Light a solar cell with no load attached, and the holes collected in its p-side charge it until they escape as fast as they arrive, through a leaky shunt or over the forward-biased junction. A silicon transistor at 4.2 K does the same without light. Electrons rushing towards the drain knock holes free, and these enter the p-type body. Follow one such hole in this steady-state model, where an assumed resistance $R_B$ stands for the nearly frozen substrate.

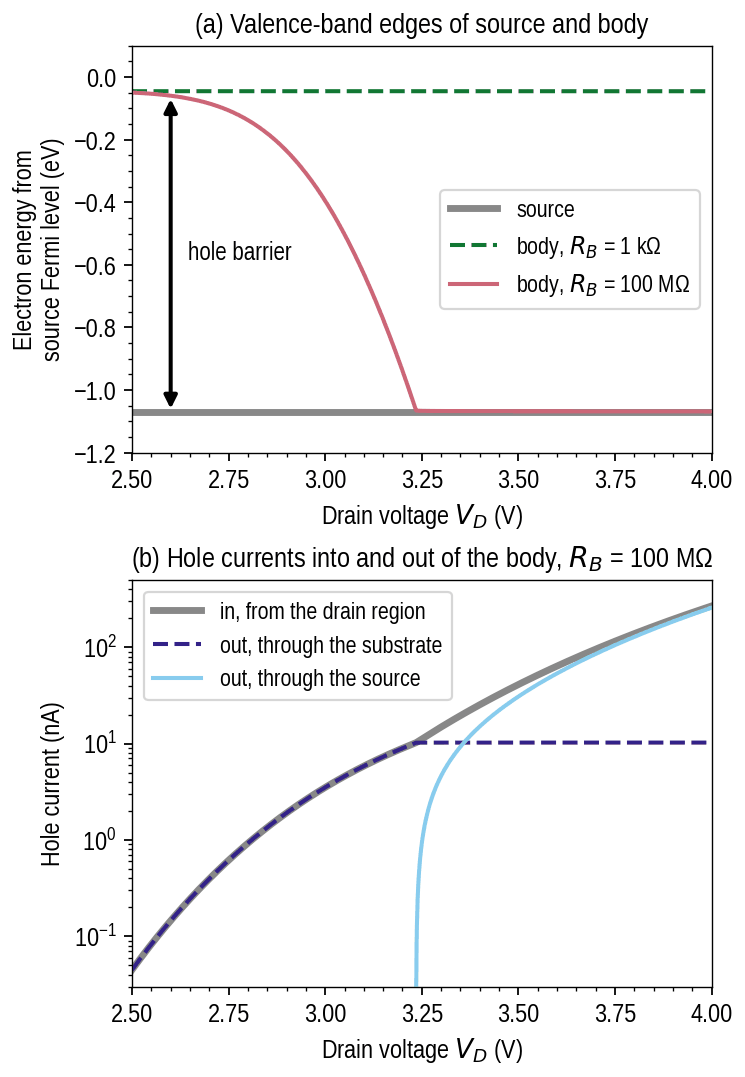

With $R_B$ = 1 kΩ (green), the cell is in effect short-circuited: the hole drains away and the body hardly charges. With 100 MΩ, start at the left of (b). The hole still leaves through the substrate, because the source lies behind the barrier marked in (a). Holes gain energy downwards on this axis, so ours would have to climb down the whole arrow.

As the drain voltage rises, more holes arrive, and pushing them through $R_B$ takes more body voltage, which lowers the salmon edge. Multiply the height of the dashed plateau in (b) by 100 MΩ: the product is the voltage that has brought the salmon edge down to the grey one. From there on, extra holes leave through the source. Where the two exit curves cross, our hole has even odds; further right, the source is the likelier way out.

So the two exits carry over from the solar cell. What changes is how closely the junction fixes the voltage. A 10 meV barrier cuts the flow by a third at 300 K, but by a factor of about $10^{12}$ at 4.2 K, where $kT$ = 0.36 meV. The barrier therefore has to vanish almost completely before the source opens, whereas a working silicon cell keeps a few tenths of an eV.

Between the crossing and the right edge of (b), the source current grows about 25-fold. An ideal junction at 300 K would need $25.9\ \text{mV}\times\ln 25\approx 83$ mV more for that. Here $0.36\ \text{mV}\times\ln 25\approx 1.2$ mV is enough, and the salmon line in (a) runs flat.